# How does a Gaussian threshold spread change the leakage of a NOR flash column?

I have a NOR column with 512 floating-gate cells on one bit line. After erase, the thresholds follow a Gaussian with mean 2 V and standard deviation 0.15 V. The unselected cells have their gates at zero volts, and their subthreshold current falls by a factor $e$ for every 0.08 V of added threshold.

If I give every cell the mean threshold, the column leakage is the number of unselected cells times one exponential. But the cells on the low side of the distribution leak more than those on the high side save. What is the mean leakage with the spread included, and which thresholds carry most of it? Is it a few extreme cells, or a broader part of the tail?

---

## Answer

For $N$ unselected cells the mean leakage is

$$
\boxed{\;\langle I_{\rm leak}\rangle = N I_0\exp\!\left(-\frac{m}{v}+\frac{s^2}{2v^2}\right)\;}
$$

and the cells that carry it have thresholds centred on $V^*=m-s^2/v$, with the same standard deviation $s$ as the original distribution. The derivation follows, then the share of each part of the distribution, the column-to-column spread, and your numbers.

### Premises and conventions

1. **Column.** The cells are n-channel transistors connected in parallel between the bit line and a grounded source line. One of the $N_{\rm c}$ cells is selected for reading, so $N=N_{\rm c}-1$ cells are unselected. Their gates are at zero volts. All cells see the same bit-line voltage and the same temperature, and leakage is counted positive from bit line to source. Channel current is the one leakage path in the model.

2. **Cell current.** An unselected cell with threshold $V$ carries
$$
I(V)=I_0\,e^{-V/v},\qquad v>0 .
$$
Here $v$ is the threshold change that alters the current by a factor $e$. The prefactor $I_0$ is the current that this exponential gives at $V=0$, for the stated gate and bit-line voltages. Both $I_0$ and $v$ are the same for all cells. The law is first used for every $V$; Step 6 relaxes this.

3. **Thresholds.** Each unselected cell has a threshold drawn from the erased distribution
$$
p(V)=\frac{1}{\sqrt{2\pi}\,s}\exp\!\left[-\frac{(V-m)^2}{2s^2}\right].
$$
The selected cell is chosen by its address and not by its threshold, so removing it leaves this distribution unchanged for the others.

Angle brackets denote the mean over many columns built to these premises. The "over-erased tail" is the low-threshold side of $p(V)$.

### Step 1: from the column to one cell

Parallel currents add, so

$$
I_{\rm leak}=\sum_{i=1}^{N} I_0\,e^{-V_i/v}.
$$

The mean of a sum is the sum of the means, whether or not the terms are independent. All terms have the same distribution, hence

$$
\langle I_{\rm leak}\rangle=N\langle I\rangle,\qquad
\langle I\rangle=\int_{-\infty}^{\infty}p(V)\,I_0\,e^{-V/v}\,dV .
$$

The integral converges: as $V\to-\infty$ the exponential grows with an exponent linear in $V$, while the Gaussian falls with an exponent quadratic in $V$.

### Step 2: scale the threshold

Measure the threshold from its mean in units of the standard deviation, and compare the two voltages $s$ and $v$:

$$
x=\frac{V-m}{s},\qquad \beta=\frac{s}{v}.
$$

Then $V=m+sx$, $dV=s\,dx$ and $V/v=m/v+\beta x$. The factor $s$ from $dV$ cancels the $s$ in the normalisation of $p$, which leaves

$$
\langle I\rangle=I_0\,e^{-m/v}\int_{-\infty}^{\infty}\frac{dx}{\sqrt{2\pi}}\;
\exp\!\left(-\frac{x^2}{2}-\beta x\right).
$$

The prefactor $I_0e^{-m/v}$ is the current of a cell at the mean threshold. The integral is therefore the correction that the spread brings.

### Step 3: complete the square

Expanding $(x+\beta)^2=x^2+2\beta x+\beta^2$ shows that

$$
-\frac{x^2}{2}-\beta x=-\frac{(x+\beta)^2}{2}+\frac{\beta^2}{2}.
$$

The last term does not depend on $x$ and leaves the integral as a factor. With $y=x+\beta$ the limits stay infinite, and the normalised Gaussian gives

$$
\int_{-\infty}^{\infty}\frac{dx}{\sqrt{2\pi}}\,
\exp\!\left(-\frac{x^2}{2}-\beta x\right)
=e^{\beta^2/2}\int_{-\infty}^{\infty}\frac{dy}{\sqrt{2\pi}}\,e^{-y^2/2}
=e^{\beta^2/2}.
$$

Inserting $\beta=s/v$ and multiplying by $N$ gives the boxed result.

Since $e^{\beta^2/2}>1$ for $s>0$, the spread raises the mean leakage. The result can also be written as

$$
\langle I_{\rm leak}\rangle=N I_0\,e^{-V_{\rm eff}/v},\qquad
V_{\rm eff}=m-\frac{s^2}{2v}.
$$

A column of identical cells with threshold $V_{\rm eff}$ has the same leakage as the mean of the spread column.

### Step 4: which thresholds carry the current?

The contribution of thresholds between $V$ and $V+dV$ to the mean current of a cell is $p(V)I(V)\,dV$. Divide it by the total to obtain a current-weighted density:

$$
w(V)=\frac{p(V)\,I(V)}{\langle I\rangle}.
$$

This density integrates to one. The square completed in Step 3 gives it directly, because $x+\beta=(V-m+s^2/v)/s$:

$$
w(V)=\frac{1}{\sqrt{2\pi}\,s}
\exp\!\left[-\frac{(V-V^*)^2}{2s^2}\right],\qquad
V^*=m-\frac{s^2}{v}.
$$

So weighting by current moves the Gaussian down by $s^2/v$ and leaves its width unchanged. The maximum can be checked by differentiation:

$$
\frac{d}{dV}\left[-\frac{(V-m)^2}{2s^2}-\frac{V}{v}\right]
=-\frac{V-m}{s^2}-\frac1v=0
\quad\Longrightarrow\quad V=m-\frac{s^2}{v}.
$$

The second derivative is $-1/s^2<0$, so this is a maximum.

The position of $V^*$ is a balance of two factors. Going from $m$ down to $V^*$ multiplies the current of a cell by $e^{\beta^2}$ and the density of cells by $e^{-\beta^2/2}$. The product rises by $e^{\beta^2/2}$. Below $V^*$, the density falls faster than the current rises.

Note that $V^*$ and $V_{\rm eff}$ are different voltages. The shift to $V^*$ is twice the shift to $V_{\rm eff}$: the first locates the cells that carry the current, and the second reproduces its mean value.

### Step 5: shares of cells and shares of leakage

Let $\Phi$ be the cumulative normal distribution,

$$
\Phi(z)=\int_{-\infty}^{z}\frac{dy}{\sqrt{2\pi}}\,e^{-y^2/2}.
$$

The fraction of cells with thresholds below a voltage $u$ is $\Phi[(u-m)/s]$. Their share of the mean leakage follows from integrating $w$:

$$
f(u)=\int_{-\infty}^{u}w(V)\,dV=\Phi\!\left(\frac{u-V^*}{s}\right).
$$

Setting $u=V^*$ and $u=m$, and using $(m-V^*)/s=\beta$ with $1-\Phi(\beta)=\Phi(-\beta)$, divides the distribution into three parts:

| Thresholds | Fraction of cells | Share of mean leakage |
|---|---|---|
| below $V^*$ | $\Phi(-\beta)$ | $1/2$ |
| from $V^*$ to $m$ | $1/2-\Phi(-\beta)$ | $1/2-\Phi(-\beta)$ |
| above $m$ | $1/2$ | $\Phi(-\beta)$ |

The outer rows mirror each other. The fraction $\Phi(-\beta)$ of cells below $V^*$ carries half of the mean leakage, while the upper half of the cells carries the fraction $\Phi(-\beta)$ of it.

### Step 6: cells that leave the exponential law

A cell with a sufficiently low threshold is no longer in the subthreshold regime at zero gate voltage. To include this, let the exponential law hold for $V\ge V_{\rm c}$. Below $V_{\rm c}$, let the actual current $J(V)$ be non-negative and no larger than the extrapolated exponential:

$$
0\le J(V)\le I_0e^{-V/v}\qquad (V<V_{\rm c}).
$$

For $V\ge V_{\rm c}$, $J(V)=I(V)$. The two means therefore differ by

$$
\langle I\rangle-\langle J\rangle
=\int_{-\infty}^{V_{\rm c}}p(V)\,[I(V)-J(V)]\,dV .
$$

The integrand lies between zero and $p(V)I(V)$. By Step 5, the integral then lies between zero and $f(V_{\rm c})\langle I\rangle$, so

$$
1-f(V_{\rm c})\le\frac{\langle J\rangle}{\langle I\rangle}\le 1,
\qquad
f(V_{\rm c})=\Phi\!\left(\frac{V_{\rm c}-V^*}{s}\right).
$$

The margin that enters is $V^*-V_{\rm c}$, not $m-V_{\rm c}$. The formula needs the current-carrying part of the distribution to lie in the subthreshold regime.

### Step 7: how far does one column stray from the mean?

Now add the premise that the thresholds of different cells are independent. The second moment of the cell current contains $e^{-2V/v}$, which is the earlier exponential with $v$ replaced by $v/2$. The same integral therefore gives

$$
\langle I^2\rangle
=I_0^2\exp\!\left(-\frac{2m}{v}+\frac{2s^2}{v^2}\right)
=\langle I\rangle^2e^{\beta^2}.
$$

The second equality holds because $\langle I\rangle^2=I_0^2e^{-2m/v+\beta^2}$. The variance of one cell current is thus $\langle I\rangle^2(e^{\beta^2}-1)$. Variances of independent terms add, so the column variance is $N$ times this. Dividing its square root by $N\langle I\rangle$ gives the relative standard deviation

$$
\frac{\sigma_{\rm leak}}{\langle I_{\rm leak}\rangle}
=\sqrt{\frac{e^{\beta^2}-1}{N}}.
$$

The mean depends on the spread through $e^{\beta^2/2}$, and the relative fluctuation through $e^{\beta^2}-1$. A larger $N$ reduces the relative fluctuation at fixed $\beta$.

### Consequence for the erase target

Suppose the mean leakage must not exceed $I_{\max}$. Taking the logarithm of the boxed result and solving for $m$ gives

$$
m\ge v\ln\!\left(\frac{N I_0}{I_{\max}}\right)+\frac{s^2}{2v}.
$$

The first term is the requirement for identical cells. The second is the additional mean threshold that pays for the spread; it grows as $s^2$. The bound of Step 6 has to be evaluated at the chosen $m$ as well.

### Your column in numbers

With one of the 512 cells selected, $N$ = 511. Your data are $m$ = 2 V, $s$ = 0.15 V and $v$ = 0.08 V. The question gives no current prefactor, so I take an assumed $I_0$ = 10⁻⁶ A. I also take an assumed lower limit of the exponential law, $V_{\rm c}$ = 0.5 V. The absolute currents below are results of this model.

**Mean leakage.** The ratio of the voltages is $\beta$ = 1.88. The two terms of the exponent are $-m/v$ = −25 and $s^2/(2v^2)$ = 1.76. This gives:

- with every cell at the mean threshold: 7.10 × 10⁻¹⁵ A
- with the Gaussian spread: 4.12 × 10⁻¹⁴ A

The spread multiplies the mean leakage by 5.80. This factor does not contain $I_0$, whereas both currents are proportional to it.

**Where it comes from.** The current-weighted distribution is centred on $V^*$ = 1.72 V, which is 0.281 V below the mean threshold. The equivalent uniform threshold is $V_{\rm eff}$ = 1.86 V. A fraction 0.0304 of the cells lies below $V^*$, on average 15.5 cells per column, and these carry half of the mean leakage. So the main contribution comes from a group of cells in the lower tail, whose centre is still at a positive threshold.

The leakage comes from a broad part of the lower tail: the current-weighted density $w(V)$ is as wide as the density of cells $p(V)$, but is centred on $V^*$ instead of $m$. Both densities are plotted against threshold for $m$ = 2 V, $s$ = 0.15 V and $v$ = 0.08 V.

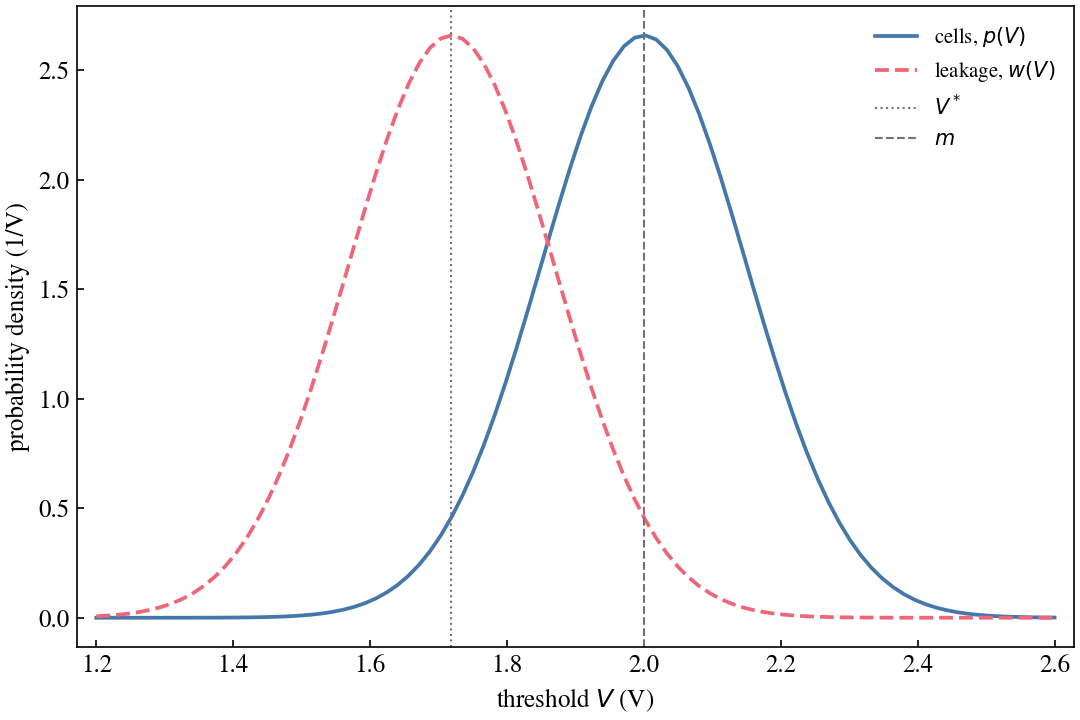

**Checks on the premises.** The largest relative error from cells below $V_{\rm c}$ is $f(V_{\rm c})$ = 2.24 × 10⁻¹⁶. With independent thresholds, the relative standard deviation of the leakage from column to column is 0.253.

For your column, then, the mean leakage is 4.12 × 10⁻¹⁴ A at the assumed prefactor, and its dominant thresholds are centred on 1.72 V.